# Linear-parabolic law for etching along a buried channel

## Problem

A sacrificial strip of constant cross-section is enclosed by inert walls and is open at one end to an etchant bath. The etchant diffuses along the channel left by the etching and dissolves the strip by a first-order reaction.

- **(a)** Set up the equations for the etchant concentration and the etched length $L(t)$.
- **(b)** Find the concentration profile and the flux in the quasi-steady approximation.
- **(c)** Derive the relation between $L$ and $t$, and solve it for each of them.
- **(d)** Obtain the short-time and long-time laws and the lengths at which each holds to a stated tolerance.
- **(e)** Bound the error that the quasi-steady approximation makes in the etch time.
- **(f)** Evaluate the results for a model aluminium strip in hydrochloric acid without bubble blockage.

## Premises and conventions

**P1. Geometry.** The channel is straight and has a constant cross-sectional area $A$. Its walls are impermeable and do not react. The coordinate $x$ runs from the mouth, $x=0$, to a plane etch front at $x=L(t)$. The etchant concentration $c(x,t)$, in moles per volume of liquid, is uniform over each cross-section, smooth and non-negative.

**P2. Bath.** The bath holds the concentration at the mouth at a constant value, $c(0,t)=c_b>0$. The temperature is constant and uniform.

**P3. Transport.** Liquid fills the whole etched length, and no gas bubble blocks any part of it. The liquid is at rest: the solution takes up the volume freed by the solid without flow. The etchant flux, counted positive towards the front, obeys Fick's law with a constant effective diffusion coefficient $D$ and no separate migration term:

$$J=-D\,\frac{\partial c}{\partial x}.$$

**P4. Reaction.** The front consumes $kc_s$ moles of etchant per unit area and time, where $c_s=c(L,t)$ is the concentration at the front. The rate constant $k$ has the dimension of a velocity and is constant. The reaction is irreversible, and its products neither inhibit it nor precipitate.

**P5. Solid.** The strip is dense and homogeneous, with $n_s$ moles per unit volume. Dissolving one mole of it consumes $\nu$ moles of etchant. The amount of etchant consumed per unit volume of solid removed is therefore

$$N=\nu\,n_s .$$

**P6. Start.** Etching begins at $t=0$ with $L(0)=0$.

## Solution

### (a) Balance equations

**Etchant in the channel.** Take a slice of liquid between $x$ and $x+dx$. It holds $cA\,dx$ moles of etchant. By P1 nothing is lost to the walls, so this amount changes at the rate $A[J(x)-J(x+dx)]$. Dividing by $A\,dx$ gives $\partial c/\partial t=-\partial J/\partial x$, and Fick's law turns this into

$$\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial x^2},\qquad 0<x<L(t). \tag{1}$$

**Solid at the front.** In a time $dt$ the reaction consumes $kc_sA\,dt$ moles of etchant and so dissolves $kc_sA\,dt/\nu$ moles of solid. The front advances by $dL$, which removes $n_sA\,dL$ moles of solid. Equating the two amounts and using P5 gives

$$N\,\frac{dL}{dt}=k\,c_s . \tag{2}$$

**Etchant at the front.** In the same time, diffusion delivers $JA\,dt$ moles to the front. Of these, $kc_sA\,dt$ react, and $c_sA\,dL$ remain in the newly opened volume, which fills with liquid of concentration $c_s$. Hence

$$-D\left.\frac{\partial c}{\partial x}\right|_{x=L}=k\,c_s+c_s\,\frac{dL}{dt}. \tag{3}$$

Equations (1) to (3), with $c(0,t)=c_b$ and $L(0)=0$, define the full moving-boundary problem. The area $A$ has cancelled from each of them, so under P1 to P6 the etched length does not depend on the width or height of the channel.

### (b) Quasi-steady profile and flux

**Scaling.** Define a length, a time and a dimensionless ratio by

$$\ell=\frac{D}{k},\qquad \tau=\frac{ND}{k^2c_b},\qquad \varepsilon=\frac{c_b}{N}, \tag{4}$$

and introduce the scaled variables

$$\xi=\frac{x}{\ell},\qquad u=\frac{L}{\ell}=\frac{kL}{D},\qquad \theta=\frac{t}{\tau},\qquad w=\frac{c}{c_b}.$$

The definitions (4) give $\ell^2/(D\tau)=\varepsilon$, $\ell/(k\tau)=\varepsilon$ and $N\ell/\tau=kc_b$. With $w_s=c_s/c_b$, equations (1), (2) and (3) become, in that order,

$$\varepsilon\,\frac{\partial w}{\partial\theta}=\frac{\partial^2w}{\partial\xi^2},\qquad \frac{du}{d\theta}=w_s,\qquad -\left.\frac{\partial w}{\partial\xi}\right|_{\xi=u}=w_s+\varepsilon\,w_s\frac{du}{d\theta}. \tag{5}$$

The single parameter left is $\varepsilon$, the ratio of the etchant held in a volume of bath liquid to the etchant needed to dissolve the same volume of solid. Both terms that carry $\varepsilon$ describe storage of etchant in the liquid.

**P7. Quasi-steady approximation.** We take $\varepsilon\ll1$ and drop these two terms. Parts (b) to (d) use this additional premise, and part (e) bounds its effect.

**Profile.** Without the storage term, (1) reads $\partial^2c/\partial x^2=0$. The concentration is then linear in $x$ and runs from $c_b$ at the mouth to $c_s$ at the front:

$$c(x,t)=c_b-(c_b-c_s)\,\frac{x}{L}.$$

By Fick's law the flux has the same value at every cross-section:

$$J=\frac{D\,(c_b-c_s)}{L}.$$

**Concentration at the front.** Without its storage term, (3) states that this flux equals the rate of consumption:

$$\frac{D\,(c_b-c_s)}{L}=k\,c_s .$$

Multiplying by $L$ and collecting the terms in $c_s$ gives $Dc_b=(D+kL)\,c_s$, so that

$$c_s=\frac{c_b}{1+kL/D}=\frac{c_b}{1+u}. \tag{6}$$

**Flux.** Inserting (6) into $J=kc_s$ gives

$$J=\frac{c_b}{1/k+L/D}. \tag{7}$$

The denominator is the sum of a reaction resistance $1/k$, which is constant, and a diffusion resistance $L/D$, which grows as the channel lengthens. Their ratio is $u$, the Damköhler number of the channel. The two are equal at $L=\ell$, where (6) gives $c_s=c_b/2$.

### (c) The linear-parabolic law

**Equation of motion.** By (2) the front moves at the speed $kc_s/N=J/N$. With (7),

$$\frac{dL}{dt}=\frac{c_b}{N}\,\frac{1}{1/k+L/D}=\frac{v_0}{1+u},\qquad v_0=\frac{kc_b}{N}=\frac{\ell}{\tau}. \tag{8}$$

The speed starts at $v_0$ and decreases steadily as $L$ grows.

**Integration.** The coefficients in (8) are constant by P2 to P5, so the variables separate. The lower limits follow from P6:

$$\int_0^L\left(\frac1k+\frac{L'}{D}\right)dL'=\frac{c_b}{N}\int_0^t dt' .$$

Carrying out both integrals gives

$$\frac{L}{k}+\frac{L^2}{2D}=\frac{c_b\,t}{N}.$$

Multiplication by $2D$ yields the linear-parabolic law, valid under P1 to P7:

$$\boxed{\,L^2+\frac{2D}{k}\,L=\frac{2Dc_b}{N}\,t,\qquad N=\nu\,n_s\,} \tag{9}$$

Each term is an area, since $D/k$ is a length, $Dt$ is an area and $c_b/N$ is a pure number.

**Length at a given time.** Adding $(D/k)^2$ to both sides of (9) completes the square:

$$\left(L+\frac Dk\right)^2=\left(\frac Dk\right)^2\left(1+\frac{2k^2c_b\,t}{ND}\right).$$

The negative square root would give $L=-2D/k$ at $t=0$, contrary to P6. The positive root gives

$$L(t)=\frac Dk\left[\sqrt{1+\frac{2k^2c_b\,t}{ND}}-1\right]. \tag{10}$$

In the scaled variables, (9) and (10) read

$$u^2+2u=2\theta,\qquad u=\sqrt{1+2\theta}-1, \tag{11}$$

so all parameter sets share one curve of $L/\ell$ against $t/\tau$.

**Time for a given length.** Solving (9) for the time gives the quasi-steady etch time as a sum of a reaction time $t_r$ and a diffusion time $t_d$:

$$t_{qs}(L)=t_r+t_d,\qquad t_r=\frac{NL}{kc_b},\qquad t_d=\frac{NL^2}{2Dc_b}. \tag{12}$$

Both terms are proportional to $\nu n_s/c_b$. Their ratio is $t_d/t_r=u/2$, so they are equal at $L=2\ell$. This is twice the length at which the two resistances are equal, because the diffusion resistance averaged over the etched length is half its final value.

### (d) Limiting laws and crossover

**Short times.** For $\theta<1/2$ the binomial series of the square root in (11) converges and gives

$$u=\theta-\tfrac12\theta^2+\tfrac12\theta^3-\dots$$

For $t\ll\tau$ the leading term is $u=\theta$. Restoring the units,

$$L\simeq L_{\rm lin}=\frac{kc_b}{N}\,t=v_0t. \tag{13}$$

The length is linear in time and independent of $D$. By (6), $c_s$ tends to $c_b$ in this limit, so the reaction controls the rate.

**Long times.** For $\theta>1/2$ we take the factor $\sqrt{2\theta}$ out of the root and expand in $1/(2\theta)$:

$$u=\sqrt{2\theta}\,\sqrt{1+\frac{1}{2\theta}}-1=\sqrt{2\theta}-1+\frac{1}{2\sqrt{2\theta}}-\dots$$

For $t\gg\tau$ the leading term is $u=\sqrt{2\theta}$, that is,

$$L\simeq L_{\rm par}=\sqrt{\frac{2Dc_b\,t}{N}}. \tag{14}$$

The length grows as $t^{1/2}$, and its leading term is independent of $k$. By (6), $c_s$ tends to zero, so diffusion controls the rate. The constant term of the expansion shows that $L_{\rm par}-L$ tends to $\ell$, while the ratio $L_{\rm par}/L$ tends to 1.

**Range of each limit.** Substituting $\theta=u+u^2/2$ from (11) into (13) and (14) gives, at equal times,

$$\frac{L_{\rm lin}}{L}=\frac{\theta}{u}=1+\frac u2,\qquad \frac{L_{\rm par}}{L}=\frac{\sqrt{2\theta}}{u}=\sqrt{1+\frac2u}. \tag{15}$$

Both ratios exceed 1, so each limiting law overestimates the length given by (10). Let the tolerated overestimate be a fraction $\delta$ of $L$. The first ratio then requires $u/2\le\delta$, and the second requires $2/u\le(1+\delta)^2-1=\delta(2+\delta)$. The ranges are therefore

$$L\le2\delta\,\ell\quad\text{(linear law)},\qquad L\ge\frac{2\ell}{\delta\,(2+\delta)}\quad\text{(parabolic law)}. \tag{16}$$

**Local exponent.** Define $m=d\ln L/d\ln t$. Equation (8) gives $du/d\theta=1/(1+u)$, and (15) gives $\theta/u$, so

$$m=\frac{\theta}{u}\,\frac{du}{d\theta}=\frac{2+u}{2\,(1+u)}=\frac12+\frac{1}{2\,(1+u)}. \tag{17}$$

The exponent falls monotonically from 1 towards $1/2$ and equals $3/4$ at $L=\ell$.

### (e) Error of the quasi-steady approximation

We return to the full equations (1) to (3), without P7. Define the first moment of the etchant distribution in the channel:

$$M(t)=\int_0^{L(t)}x\,c(x,t)\,dx .$$

**Rate of change of the moment.** Leibniz's rule for a moving upper limit, followed by (1), gives

$$\frac{dM}{dt}=L\,c_s\frac{dL}{dt}+D\int_0^Lx\,\frac{\partial^2c}{\partial x^2}\,dx .$$

Integration by parts, with $c(0,t)=c_b$, gives

$$D\int_0^Lx\,\frac{\partial^2c}{\partial x^2}\,dx=LD\left.\frac{\partial c}{\partial x}\right|_{x=L}+D\,(c_b-c_s).$$

By (2) and (3), $D\,\partial c/\partial x=-(N+c_s)\,dL/dt$ at the front. When this is inserted, the two terms in $Lc_s\,dL/dt$ cancel. Replacing the remaining $c_s$ by $(N/k)\,dL/dt$ from (2) leaves

$$\frac{dM}{dt}=-NL\,\frac{dL}{dt}-\frac{DN}{k}\,\frac{dL}{dt}+Dc_b .$$

Every term is a time derivative. Integrating from $t=0$, where $L$ and $M$ vanish, and multiplying by $2/N$ gives

$$L^2+\frac{2D}{k}\,L+\frac{2M}{N}=\frac{2Dc_b}{N}\,t. \tag{18}$$

This is (9) with one additional term. Comparison with (12) shows that the full problem reaches the length $L$ at the time

$$t=t_{qs}(L)+\frac{M}{Dc_b}. \tag{19}$$

**Bounds on the moment.** The liquid column starts from zero length. The maximum principle for the diffusion equation therefore places the largest concentration reached up to any time at the mouth or at the front. Suppose that it lay at the front and exceeded $c_b$. Then $c_s>0$, and (2) and (3) would give $\partial c/\partial x<0$ there. The concentration just behind the front would be larger still, which is a contradiction. Hence $0\le c\le c_b$, and

$$0\le M\le c_b\int_0^Lx\,dx=\tfrac12\,c_bL^2 .$$

**Result.** Inserting these bounds into (19) and using $L^2/(2D)=\varepsilon\,t_d$ gives

$$0\le t-t_{qs}(L)\le\frac{L^2}{2D}=\varepsilon\,t_d\le\varepsilon\,t_{qs}(L). \tag{20}$$

Under P1 to P6, the quasi-steady time is thus a lower bound on the etch time of the full problem. The shortfall is at most the fraction $\varepsilon$ of $t_{qs}$, at every length and for every value of $k$. This justifies P7 when $c_b\ll\nu n_s$.

### (f) Numerical illustration: aluminium strip in hydrochloric acid

**Model.** The dissolution reaction is taken to be

$$\mathrm{Al}+3\,\mathrm{H^+}\rightarrow\mathrm{Al^{3+}}+\tfrac32\,\mathrm{H_2},$$

so the etchant is $\mathrm{H^+}$ and $\nu=3$. The acid is taken as fully dissociated, which makes $c_b$ equal to the acid concentration. In keeping with P3 and P4, the front is taken to be free of oxide, and the hydrogen is taken to leave without blocking the channel or stirring the liquid.

The values of $n_s$, $D$ and $k$ are assumed round parameters, so the results below belong to this model strip.

| Quantity | Value | Status |
|---|---|---|
| Acid concentration $c_b$ | 1000 mol/m³ | given |
| Strip length $L_f$ | 1000 µm | given |
| Tolerance $\delta$ | 0.1 | given |
| Molar density of the strip $n_s$ | 1.0 × 10⁵ mol/m³ | assumed |
| Effective diffusion coefficient $D$ | 3.0 × 10⁻⁹ m²/s | assumed |
| Rate constant $k$ | 1.0 × 10⁻⁵ m/s | assumed |

**Scales.** The etchant demand is $N=3n_s$ = 3.00 × 10⁵ mol/m³. Equations (4) and (8) give

- the storage parameter $\varepsilon$ = 0.00333,
- the crossover length $\ell$ = 300 µm,
- the time scale $\tau$ = 9000 s,
- the initial speed $v_0$ = 33.3 nm/s.

**Progress of the front.** Equations (6), (8), (12) and (17) give the following values.

| $L$ (µm) | $u$ | $c_s/c_b$ | $dL/dt$ (nm/s) | $t_{qs}$ (s) | $m$ |
|---|---|---|---|---|---|
| 30 | 0.100 | 0.909 | 30.3 | 945 | 0.955 |
| 100 | 0.333 | 0.750 | 25 | 3500 | 0.875 |
| 300 | 1 | 0.500 | 16.7 | 13500 | 0.750 |
| 1000 | 3.33 | 0.231 | 7.69 | 80000 | 0.615 |

**Limiting laws.** By (16), the linear law meets the tolerance up to a length of 0.0600 mm, and the parabolic law meets it from 2.86 mm onwards. The strip length lies between these values, so neither limit meets the tolerance at the end of the etch. At that time (13) would give 2.67 mm and (14) would give 1.26 mm, whereas (10) returns the strip length of 1 mm.

Over which part of the etch can a limiting law replace the full one? The plot shows the etched length (10) and its limits (13) and (14) against time on logarithmic axes, for the model values $\ell$ = 300 µm and $\tau$ = 9000 s, continued past $L_f$ as for a longer strip. The full curve lies below both limits and bends from slope 1 towards slope 1/2, so the linear law meets the tolerance $\delta$ = 0.1 only over the first 60 µm, and the strip is cleared before the parabolic range begins at 2860 µm.

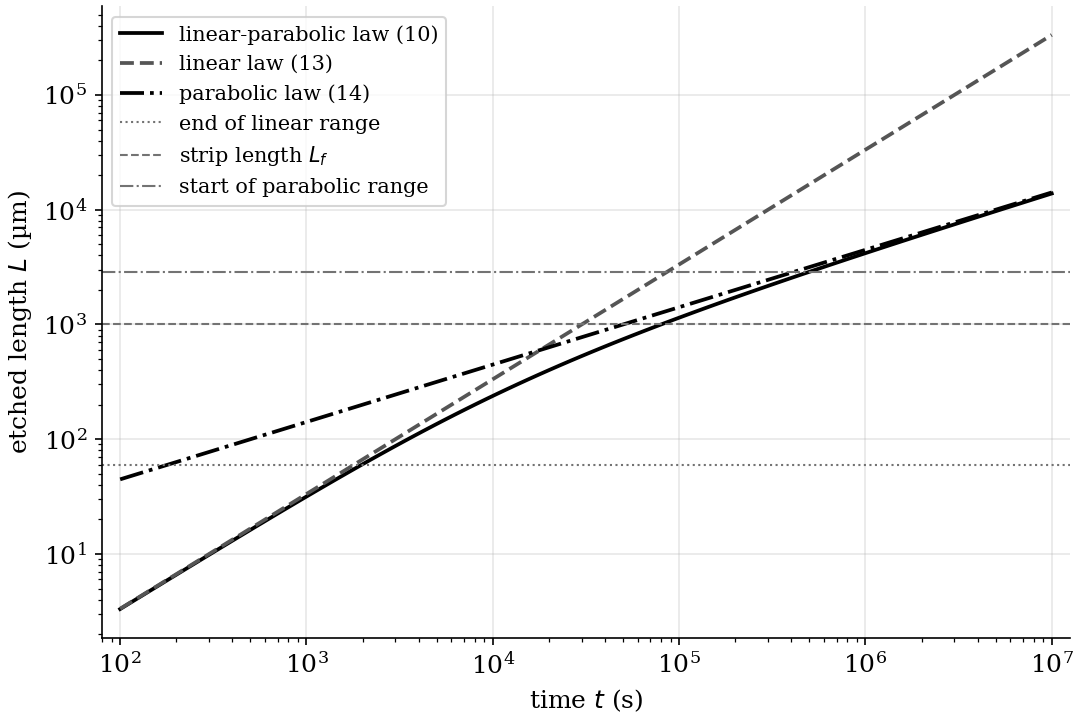

**Time to clear the strip.** At $L=L_f$, equation (12) gives a reaction time $t_r$ = 30000 s and a larger diffusion time $t_d$ = 50000 s. By (20), storage of etchant in the channel adds at most 167 s to their sum, which is 0.21 % of it. Within this margin, the model strip is cleared after

**$t_{qs}(L_f)=t_r+t_d$ = 80000 s.**